# Choosing a nitride film thickness for stretched steel

**Need.** A silicon nitride coating of 100 mm² on steel foil must carry 1.8 GPa of tension, equal in all in-plane directions, without long cracks. Isolated cuts down to the steel are acceptable. Candidates: 200 nm and 500 nm, assumed to have the same toughness and scratch statistics.

**Step 1: deepening.** The solid curve, from a fracture-mechanics model with elastic steel, gives the stress at which a scratch starts to deepen. It then runs down to the interface, where the steel stops it. Find where this curve meets the 1.8 GPa line: every scratch deeper than that will cut through the film.

**Step 2: area.** A larger film is likely to contain a deeper worst scratch. Go from the circle, a small test patch, to the square, the full product. The square lies to the right of your crossing, so expect cuts through either film.

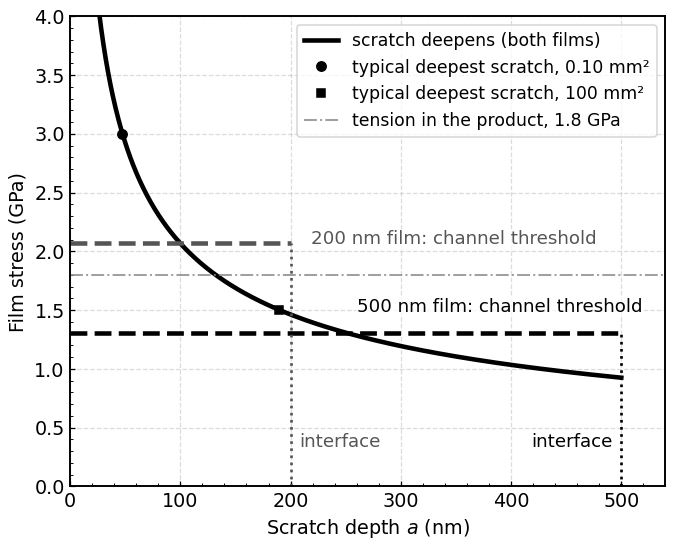

**Step 3: lengthening.** A cut becomes a long crack only if the stress also reaches the film's dashed line. This threshold depends on thickness, because a thicker film releases more energy per unit of new crack area. At 1.8 GPa, cuts run in the 500 nm film and stay put in the 200 nm film.

The circle lies above both dashed lines, so small patches of either film would typically break at the same stress. The benefit of thinness appears only at large area.

**Choice: 200 nm.** The grey dashed line stands 15 % above the working tension. Since the threshold varies as $1/\sqrt{h}$, with $h$ the film thickness, the margin would vanish at $200 \times 1.15^2 \approx 260$ nm.

**What the margin must cover.** If the steel slips beside the crack at a shear stress of 0.7 GPa, the threshold falls to about 1.94 GPa, leaving 8 %. Steel already loaded by stretching holds the film less well, and moist air lets cracks creep below the threshold. Thus 200 nm is the better candidate, but it needs a full-area endurance test before service.